\section*{Surface temperature under a moving Gaussian electron beam}

\subsection*{Problem and conventions}

I want the temperature rise at the centre of an electron beam that is scanned along a straight line over a thick substrate. The substrate fills the half-space $z>0$, with $z$ measured inward from the surface. It is at rest, homogeneous and isotropic, and it conducts heat by Fourier's law. I take its conductivity $k$, density $\rho$ and specific heat $c$ to be independent of temperature, and write $\kappa=k/(\rho c)$ for the diffusivity. Throughout, $T$ is the rise above the uniform temperature far from the beam.

A beam of current $I$ whose electrons land with energy $E$ deposits the power $P=\eta IE/e_0$, where $e_0$ is the elementary charge and $\eta$ is the fraction of the incident energy that stays in the substrate as heat. I let this power enter at $z=0$ with the flux
\begin{equation}\label{flux}
q(r)=\frac{P}{\pi w^2}\,e^{-r^2/w^2},
\end{equation}
where $r$ is the distance from the beam axis. The integral of $q$ over the surface is $P$, and $w$ is the radius at which the flux has fallen to $1/e$ of its central value. No other heat crosses the surface.

In the coordinates $(X,y,z)$ of the substrate the beam axis is at $X=vt$, $y=0$, with constant speed $v\ge0$. I write $x=X-vt$ for the coordinate that travels with the beam, so that $r^2=x^2+y^2$ and the wake lies at $x<0$. The problem is
\begin{equation}\label{heat}
\left.\frac{\partial T}{\partial t}\right|_X=\kappa\nabla^2T,\qquad
-k\left.\frac{\partial T}{\partial z}\right|_{z=0}=q,\qquad
T\to0\ \text{far from the beam}.
\end{equation}
By steady I mean independent of time at fixed $(x,y,z)$. The result to be derived is that the steady rise on the surface at the beam centre is
\begin{equation}\label{result}
T_c=\frac{P}{\rho c\,\pi^{3/2}\sqrt{\kappa}}\int_0^\infty
\frac{\exp\!\left[-v^2s^2/(w^2+4\kappa s)\right]}{\sqrt{s}\,(w^2+4\kappa s)}\,ds .
\end{equation}
To compare the two routes I define a temperature scale, a P\'eclet number and their associated function $F$ by
\begin{equation}\label{scales}
T_0=\frac{P}{2\sqrt{\pi}\,kw},\qquad p=\frac{vw}{4\kappa},\qquad T_c=T_0F(p).
\end{equation}

\subsection*{First route: adding up the heat released in the past}

I work in the frame of the substrate, cut the beam's history into short pulses, let each pulse diffuse, and add the results. The addition is allowed because the problem is linear.

\paragraph{A point release.}
The function
\begin{equation}\label{kernel}
g(a,s)=\frac{1}{\sqrt{4\pi\kappa s}}\exp\!\left(-\frac{a^2}{4\kappa s}\right)
\end{equation}
satisfies $\partial_sg=\kappa\,\partial_a^2g$, has unit integral over $a$, and shrinks to a delta function as $s\to0$. A product of three such factors, one for each coordinate, therefore solves the three-dimensional heat equation. If an energy $dU$ is released at the surface point $(X',y')$, the rise after a time $s$ is
\begin{equation}\label{point}
dT=\frac{2\,dU}{\rho c}\,g(X-X',s)\,g(y-y',s)\,g(z,s).
\end{equation}
This expression is even in $z$, so it carries no heat across the surface after the release. The factor 2 follows from conservation of energy: half of the integral of $g(z,s)$ lies in $z>0$, and $\rho c\,dT$ integrated over the substrate must equal $dU$.

\paragraph{A Gaussian pulse.}
In a time $ds$ the beam releases the energy $q\,ds$ per unit area. The flux \eqref{flux} is a product of a Gaussian in each lateral coordinate, so I need the same convolution twice. With the abbreviation $W^2=w^2+4\kappa s$, completing the square gives
\begin{equation}
\frac{a'^2}{w^2}+\frac{(a-a')^2}{4\kappa s}
=\frac{W^2}{4\kappa s\,w^2}\left(a'-\frac{w^2a}{W^2}\right)^2+\frac{a^2}{W^2}.
\end{equation}
The integral over $a'$ of the exponential of minus the first term on the right is $\sqrt{4\pi\kappa s}\;w/W$, and hence
\begin{equation}\label{conv}
\int_{-\infty}^{\infty}\frac{e^{-a'^2/w^2}}{\sqrt{\pi}\,w}\,g(a-a',s)\,da'
=\frac{e^{-a^2/W^2}}{\sqrt{\pi}\,W}.
\end{equation}
A pulse of age $s$ thus keeps its Gaussian shape, and its radius has grown from $w$ to $W$.

\paragraph{The sum over ages.}
I switch the beam on at $t=0$, with $T=0$ everywhere. The pulse that has age $s$ at time $t$ was centred at $X=v(t-s)$. Measured from that centre, the point of observation has the coordinate $X-v(t-s)=x+vs$. Adding the pulses of all ages from $0$ to $t$, I get
\begin{equation}\label{field}
T(x,y,z,t)=\frac{P}{\rho c}\int_0^tL(x,y,s)\,D(z,s)\,ds,
\end{equation}
with a lateral factor and a depth factor
\begin{equation}\label{factors}
L=\frac{1}{\pi W^2}\exp\!\left[-\frac{(x+vs)^2+y^2}{W^2}\right],\qquad
D=\frac{1}{\sqrt{\pi\kappa s}}\exp\!\left(-\frac{z^2}{4\kappa s}\right).
\end{equation}
To verify the boundary condition I differentiate the depth factor:
\begin{equation}
-\kappa\,\frac{\partial D}{\partial z}=\frac{z}{2\sqrt{\pi\kappa}\,s^{3/2}}\exp\!\left(-\frac{z^2}{4\kappa s}\right).
\end{equation}
The substitution $s=1/\sigma^2$ turns the integral of this function over all $s>0$ into a Gaussian integral of value 1, for every $z>0$. As $z\to0$ its weight concentrates at $s=0$. The flux $-k\,\partial_zT$ of \eqref{field} therefore tends to $PL(x,y,0)$, which is the prescribed $q$.

\paragraph{The steady state.}
At $x=y=z=0$, equation \eqref{field} reads
\begin{equation}\label{transient}
T(0,0,0,t)=\frac{P}{\rho c\,\pi^{3/2}\sqrt{\kappa}}\int_0^t\frac{e^{-v^2s^2/W^2}}{\sqrt{s}\,W^2}\,ds .
\end{equation}
The integrand is positive, behaves as $s^{-1/2}$ at small $s$, and is smaller than $1/(4\kappa s^{3/2})$. The centre temperature consequently rises monotonically to a finite limit as $t\to\infty$, and that limit is \eqref{result}.

The same integral bounds the part of the rise that is still missing at time $t$. The quantity $v^2s^2/W^2$ does not decrease with $s$, so for $s>t$ the exponential is at most its value at $t$. Using also $W^2>4\kappa s$, I find
\begin{equation}\label{settle}
0<T_c-T(0,0,0,t)<\frac{P}{2\pi^{3/2}k\sqrt{\kappa t}}\exp\!\left(-\frac{v^2t^2}{w^2+4\kappa t}\right).
\end{equation}

\paragraph{Dimensionless form.}
I put $s=w^2u^2/(4\kappa)$. Then $W^2=w^2(1+u^2)$, $vs=wpu^2$ and $ds/\sqrt{s}=w\,du/\sqrt{\kappa}$. The constants in front of the integral combine to $P/(\pi^{3/2}kw)=2T_0/\pi$, so that
\begin{equation}\label{Fone}
F(p)=\frac{2}{\pi}\int_0^\infty\frac{du}{1+u^2}\exp\!\left(-\frac{p^2u^4}{1+u^2}\right).
\end{equation}
At $p=0$ the integral is $\pi/2$ and $F=1$: a beam at rest gives $T_c=T_0$. For every $u>0$ the integrand falls as $p$ grows, so a faster scan lowers the centre temperature at fixed power and radius.

\paragraph{Slow and fast scans.}
For slow scans I use the integral
\begin{equation}\label{aux}
\int_0^\infty\frac{1-e^{-b^2u^2}}{u^2}\,du=2b^2\int_0^\infty e^{-b^2u^2}\,du=\sqrt{\pi}\,b,\qquad b>0,
\end{equation}
whose first step is an integration by parts. In the integral for $1-F$ I enlarge the integrand by replacing $u^4/(1+u^2)$ with $u^2$ in the exponent and $1/(1+u^2)$ with $1/u^2$ in front. This gives
\begin{equation}\label{slow}
0\le1-F(p)\le\frac{2p}{\sqrt{\pi}} .
\end{equation}
Hence $T_c$ tends to $P/(2\sqrt{\pi}\,kw)$ as $v\to0$. It lies within a fraction $\epsilon$ of that value whenever $v\le2\sqrt{\pi}\,\kappa\epsilon/w$.

For fast scans I put $u=\zeta/\sqrt{p}$ in \eqref{Fone}. The integrand tends to $e^{-\zeta^4}$, and for $p\ge1$ it is bounded by the integrable function $\exp[-\zeta^4/(1+\zeta^2)]$. By dominated convergence, and with $\int_0^\infty e^{-\zeta^4}d\zeta=\Gamma(1/4)/4$,
\begin{equation}\label{fast}
F(p)\sim\frac{\Gamma(1/4)}{2\pi\sqrt{p}},\qquad
T_c\sim\frac{\Gamma(1/4)\,P}{2\pi^{3/2}\sqrt{k\rho c\,v}\;w^{3/2}}\qquad(p\to\infty).
\end{equation}
The same expression results from setting $W=w$ in \eqref{transient} and letting $t\to\infty$, so this is the limit in which the heat flows inward without spreading sideways.

\paragraph{Along the track.}
The substitution that led to \eqref{Fone} also gives the steady surface profile on the line of the scan:
\begin{equation}\label{track}
T(x,0,0)=\frac{2T_0}{\pi}\int_0^\infty\frac{du}{1+u^2}\exp\!\left[-\frac{(x/w+pu^2)^2}{1+u^2}\right].
\end{equation}
Differentiation with respect to $x$ at $x=0$ multiplies the integrand by $-2pu^2/[w(1+u^2)]$, which is negative for $p>0$. For a moving beam there are therefore points behind the centre that are hotter than $T_c$.

\subsection*{Second route: a steady boundary-value problem in Fourier space}

I now start again from \eqref{heat}, work in the frame of the beam, and look directly for a field that does not depend on time. I use neither the kernel \eqref{kernel} nor any history of the beam.

\paragraph{The equation in the moving frame.}
For a field $T(X-vt,y,z)$ the time derivative at fixed $X$ is $-v\,\partial_xT$. The heat equation becomes
\begin{equation}\label{steady}
\kappa\nabla^2T+v\,\frac{\partial T}{\partial x}=0,
\end{equation}
with the boundary conditions of \eqref{heat}. Its coefficients do not depend on $x$ or $y$, so I transform in these two coordinates. With $\mathbf r=(x,y)$ and $\mathbf Q=(Q_x,Q_y)$, my convention is
\begin{equation}
\hat T(\mathbf Q,z)=\int T\,e^{-i\mathbf Q\cdot\mathbf r}\,d^2r,\qquad
T=\int\hat T\,e^{i\mathbf Q\cdot\mathbf r}\,\frac{d^2Q}{4\pi^2}.
\end{equation}
The transform of a Gaussian is a Gaussian, and \eqref{flux} goes over into $\hat q=P\,e^{-Q^2w^2/4}$. Since $\partial_x$ becomes $iQ_x$, equation \eqref{steady} turns into an ordinary differential equation for each wave vector:
\begin{equation}\label{ode}
\frac{\partial^2\hat T}{\partial z^2}=\gamma^2\hat T,\qquad
\gamma^2=Q^2-\frac{ivQ_x}{\kappa}.
\end{equation}

\paragraph{Solving for each mode.}
For $Q>0$ the real part of $\gamma^2$ is positive, and I choose the root $\gamma$ with positive real part. From $(\mathrm{Re}\,\gamma)^2=(|\gamma^2|+Q^2)/2$ it follows that $|\gamma|\ge\mathrm{Re}\,\gamma\ge Q$. Of the two solutions $e^{\pm\gamma z}$, the condition at large depth removes the growing one. The surface condition then reads $k\gamma\,\hat T(\mathbf Q,0)=\hat q$, and so
\begin{equation}\label{modes}
T(x,y,z)=\frac{P}{4\pi^2k}\int\frac{e^{-Q^2w^2/4}}{\gamma}\,e^{i\mathbf Q\cdot\mathbf r-\gamma z}\,d^2Q .
\end{equation}
The modulus of the integrand is at most $e^{-Q^2w^2/4-Qz}/Q$. The area element $Q\,dQ\,d\varphi$ cancels the factor $1/Q$, so the integral converges absolutely. The same bound makes $T$ vanish at large depth, and the Riemann--Lebesgue lemma makes it vanish at large lateral distance.

For a beam at rest $\gamma=Q$, and the centre value follows at once:
\begin{equation}
T_c\big|_{v=0}=\frac{P}{2\pi k}\int_0^\infty e^{-Q^2w^2/4}\,dQ=\frac{P}{2\sqrt{\pi}\,kw}=T_0 .
\end{equation}
The bound on the integrand does not depend on $v$, so this value is also the limit of slow scans.

\paragraph{Reduction to the stated integral.}
To do the wave-vector integral for a moving beam, I write $1/\gamma$ as an integral of an exponential of $\gamma^2$. Euler's integral for $\Gamma(1/2)$, valid for $\mathrm{Re}\,\gamma^2>0$ with the root chosen above, gives
\begin{equation}\label{euler}
\frac1\gamma=\sqrt{\frac{\kappa}{\pi}}\int_0^\infty\frac{e^{-\kappa\gamma^2s}}{\sqrt{s}}\,ds
=\sqrt{\frac{\kappa}{\pi}}\int_0^\infty\frac{e^{-\kappa Q^2s+ivQ_xs}}{\sqrt{s}}\,ds .
\end{equation}
Here $s$ is an auxiliary variable of integration. I insert \eqref{euler} into \eqref{modes} at $z=0$. If I replace the integrand by its modulus, the integral over $s$ returns $1/Q$, and the remaining integral is the finite one just evaluated. Fubini's theorem therefore lets me integrate over $\mathbf Q$ first. The two real exponents combine into $-Q^2(w^2+4\kappa s)/4$, and I again write $W^2$ for the bracket. Each component of $\mathbf Q$ then contributes an integral of the form
\begin{equation}\label{gauss}
\int_{-\infty}^{\infty}e^{-Q_x^2W^2/4+iQ_xa}\,\frac{dQ_x}{2\pi}=\frac{e^{-a^2/W^2}}{\sqrt{\pi}\,W},
\end{equation}
with $a=x+vs$ for the first component and $a=y$ for the second. The surface temperature is thus
\begin{equation}\label{surface}
T(x,y,0)=\frac{P\sqrt{\kappa}}{\pi^{3/2}k}\int_0^\infty\frac{ds}{\sqrt{s}\,W^2}\exp\!\left[-\frac{(x+vs)^2+y^2}{W^2}\right].
\end{equation}
Because $\sqrt{\kappa}/k=1/(\rho c\sqrt{\kappa})$, its value at $x=y=0$ is \eqref{result}. At every other surface point it agrees with the limit of \eqref{field} as $t\to\infty$.

\paragraph{A second formula for the same function.}
I can also evaluate \eqref{modes} at the centre without introducing $s$, which gives a numerical check with a different integrand. I put $Q=2\xi/w$ and $Q_x=Q\cos\varphi$, so that $\gamma^2=(4/w^2)\,\xi\,(\xi-2ip\cos\varphi)$. Dividing by $T_0$, I obtain
\begin{equation}\label{polar}
F(p)=\frac{1}{\pi^{3/2}}\int_0^\infty d\xi\,\sqrt{\xi}\,e^{-\xi^2}\int_0^{2\pi}\frac{d\varphi}{\sqrt{\xi-2ip\cos\varphi}} .
\end{equation}
Let $M=\sqrt{\xi^2+4p^2}$, and define $\theta$ by $\xi=M\cos\theta$ and $2p=M\sin\theta$, with $0\le\theta<\pi/2$. In this range Laplace's integral for the Legendre function of degree $-1/2$, and the expression of that function as a complete elliptic integral, give
\begin{equation}\label{laplace}
\frac{1}{4}\int_0^{2\pi}\frac{d\varphi}{\sqrt{\cos\theta-i\sin\theta\cos\varphi}}
=\frac{\pi}{2}\,\mathcal P_{-1/2}(\cos\theta)=K\!\left(\sin^2\frac{\theta}{2}\right).
\end{equation}
My convention is $K(m)=\int_0^{\pi/2}(1-m\sin^2\psi)^{-1/2}d\psi$. Since $\sin^2(\theta/2)=(1-\xi/M)/2$, the result is
\begin{equation}\label{Ftwo}
F(p)=\frac{4}{\pi^{3/2}}\int_0^\infty e^{-\xi^2}\sqrt{\frac{\xi}{M}}\;K\!\left(\frac{1-\xi/M}{2}\right)d\xi .
\end{equation}
At $p=0$ I have $M=\xi$ and $K(0)=\pi/2$, so $F=1$. As $p\to\infty$ at fixed $\xi$, the ratio $p/M$ rises to $1/2$ and the elliptic integral rises to $K(1/2)=\Gamma(1/4)^2/(4\sqrt{\pi})$. By monotone convergence,
\begin{equation}
\lim_{p\to\infty}\sqrt{p}\,F(p)=\frac{4}{\pi^{3/2}}\,\frac{K(1/2)}{\sqrt2}\,\frac{\Gamma(3/4)}{2}=\frac{\Gamma(1/4)}{2\pi},
\end{equation}
where I used $\Gamma(1/4)\Gamma(3/4)=\pi\sqrt2$. This reproduces \eqref{fast} from the mode sum.

\subsection*{Numbers for a model glass}

I take a beam of 5~keV and 200~nA, defocused to $w=$~5~$\mu$m and moving at 1~m/s. The substrate is a model glass that stands in for a silica mask blank. Its parameters are assumed: $k=$~1.4~W/(m\,K), $\rho=$~2000~kg/m$^3$, $c=$~800~J/(kg\,K) and $\eta=$~0.8. All the temperatures below belong to this model.

These inputs give $P=$~0.800~mW, $\kappa=$~0.875~mm$^2$/s and $p=$~1.43. The table lists separate quadratures of the two formulas for $F$ at this P\'eclet number and at three others, together with the fast-scan form.

\begin{center}
\begin{tabular}{cccc}
\hline
$p$ & first route, \eqref{Fone} & second route, \eqref{Ftwo} & fast-scan form, \eqref{fast}\\
\hline
0.1 & 0.90048 & 0.90048 & 1.82474\\
1 & 0.52136 & 0.52136 & 0.57703\\
1.43 & 0.45061 & 0.45061 & 0.48278\\
10 & 0.18089 & 0.18089 & 0.18247\\
\hline
\end{tabular}
\end{center}

A beam at rest would raise the centre by $T_0=$~32.2~K. The moving beam raises it by $T_c=$~14.5~K. The fast-scan form gives 15.6~K, which is too high by 7.1\%. According to \eqref{slow}, the stationary value is good to 1\% for speeds up to 6.2~mm/s. At the distance $w/2$ behind the centre, \eqref{track} gives 15.7~K, which exceeds $T_c$.

Where does a slow scan turn into a fast one? I plot $F=T_c/T_0$ from \eqref{Fone} against $p$, with the four tabulated values of \eqref{Ftwo} as points: the curve bends smoothly from the stationary value 1 to the $p^{-1/2}$ decline of \eqref{fast} and stays below both limits, which cross at $p=$~0.33. The model glass, at $p=$~1.43, lies on the fast side of this crossing, where the curve is already close to the fast-scan form.

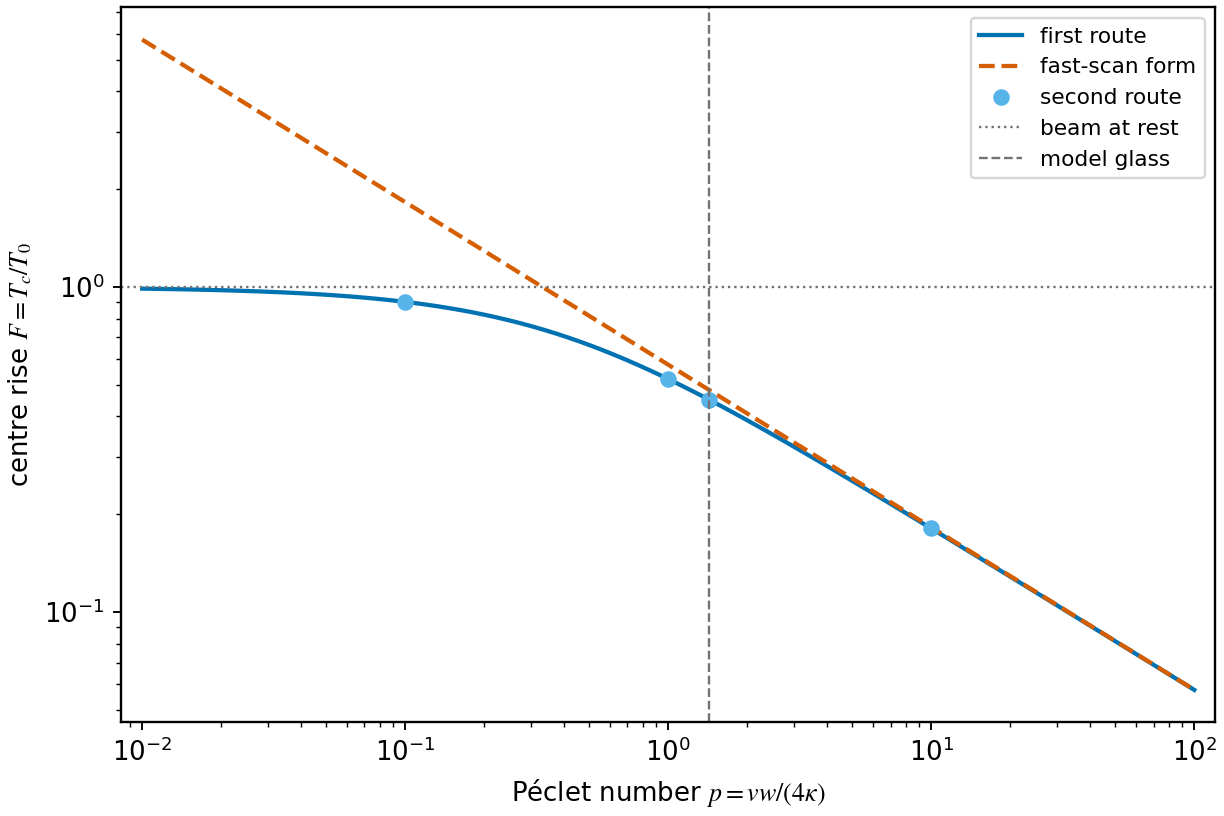

\subsection*{What each route assumes}

\paragraph{Premises they share.}
Both routes solve \eqref{heat}. Both therefore assume Fourier conduction with constant coefficients, a homogeneous and isotropic half-space, heat that enters at the surface, and no heat loss through that surface. Both take the landing energy, the power, the radius and the path of the beam as prescribed, which excludes any action of stored charge on the beam. The agreement of the two routes checks the algebra under these premises. Two of the premises, the surface source and the absence of loss, can be relaxed within the derivations, and I bound their effect below.

\paragraph{The first route.}
It assumes an initial state, here $T=0$ at $t=0$, and superposition in time. It also needs the response to a point release. That response has the product form \eqref{point} because the medium is uniform and its boundary is a plane that passes no heat. The route does not assume that a steady state exists: it proves the approach to one and supplies the bound \eqref{settle}. In the model, 20~$\mu$s after the beam is switched on, when it has travelled 20~$\mu$m, the centre is within 0.18~K of its steady temperature. Constant power and straight uniform motion entered at the sum over ages. For any other history I can keep the power under the integral in \eqref{field} and centre each pulse on the earlier position of the beam.

Because the depth factor is separate from the lateral one, this route also gives the word shallow a quantitative meaning. Suppose that the heat is released with a normalised distribution $f(z')\ge0$ in depth, of mean $d$, and with the lateral profile \eqref{flux} at every depth. A release at depth $z'$ and its mirror image give the depth factor $g(z-z',s)+g(z+z',s)$, which at the surface equals $D(z',s)$. The steady rise $T_c^{f}$ at the centre of the surface then obeys
\begin{equation}\label{depth}
T_c-T_c^{f}=\frac{P}{\rho c}\int_0^\infty dz'\,f(z')\int_0^\infty L(0,0,s)\,\bigl[D(0,s)-D(z',s)\bigr]\,ds .
\end{equation}
The bracket is not negative, and $L\le1/(\pi w^2)$. The substitution $s=1/\sigma^2$, followed by \eqref{aux} with $b=z'/(2\sqrt{\kappa})$, shows that the integral of the bracket over $s$ is $z'/\kappa$. Therefore
\begin{equation}\label{depthbound}
0\le T_c-T_c^{f}\le\frac{Pd}{\pi w^2k}=\frac{2d}{\sqrt{\pi}\,w}\,T_0 .
\end{equation}
The relative change is at most $2d/(\sqrt{\pi}\,wF)$. For slow scans it is small when $d\ll w$. For fast scans, by \eqref{fast}, it is small when $d\ll\sqrt{\kappa w/v}$, the diffusion length for the time the beam takes to travel one radius. In the model that length is 2.09~$\mu$m. With an assumed mean depth of 0.2~$\mu$m, the bound is 1.46~K, or 10\% of $T_c$. If all the heat is released at that one depth, \eqref{depth} gives a reduction of 1.39~K.

\paragraph{The second route.}
It assumes from the start that the field is steady in the frame of the beam, so it needs constant power and constant velocity, and it contains no settling time. It assumes invariance under lateral translation, which decouples the wave vectors, and decay far from the beam, which selects the root $\gamma$ and excludes an added constant. Under these conditions the solution is unique. The difference of two solutions has zero normal derivative at the surface, so its even reflection solves \eqref{steady} in all space and vanishes at infinity. By the maximum principle that difference is zero.

This route needs no point-source solution, and the surface condition enters as one algebraic equation for each mode. I can therefore add a linear heat loss $hT$ to surroundings at the far-field temperature, with constant $h\ge0$. The surface condition becomes $-k\,\partial_zT=q-hT$, and $\hat T(\mathbf Q,0)=\hat q/(k\gamma+h)$. Each mode changes by $h\hat q/[k\gamma(k\gamma+h)]$ in magnitude at most $h\hat q/(k^2|\gamma|^2)$, because $\mathrm{Re}\,\gamma>0$ implies $|k\gamma+h|\ge k|\gamma|$. The inequality of the arithmetic and geometric means gives
\begin{equation}
|\gamma|^2=Q\sqrt{Q^2+\frac{v^2\cos^2\varphi}{\kappa^2}}\ge Q\sqrt{\frac{2Qv\,|\cos\varphi|}{\kappa}} .
\end{equation}
With this bound the integral over wave vectors separates into
\begin{equation}
\int_0^\infty\frac{e^{-Q^2w^2/4}}{\sqrt{Q}}\,dQ=\frac{\Gamma(1/4)}{\sqrt{2w}},\qquad
\int_0^{2\pi}\frac{d\varphi}{\sqrt{|\cos\varphi|}}=\frac{2\sqrt{\pi}\,\Gamma(1/4)}{\Gamma(3/4)} .
\end{equation}
For $v>0$ the centre rise $T_c^{h}$ in the presence of the loss thus satisfies
\begin{equation}\label{loss}
\bigl|T_c-T_c^{h}\bigr|\le\frac{\Gamma(1/4)^2}{4\pi\,\Gamma(3/4)}\,\frac{hw}{k\sqrt{p}}\,T_0 .
\end{equation}
With an assumed $h=$~10~W/(m$^2$\,K), this bound is 0.82~mK. In the model, the surface loss therefore changes the centre temperature by less than a hundredth of the reduction caused by releasing the heat at the assumed depth.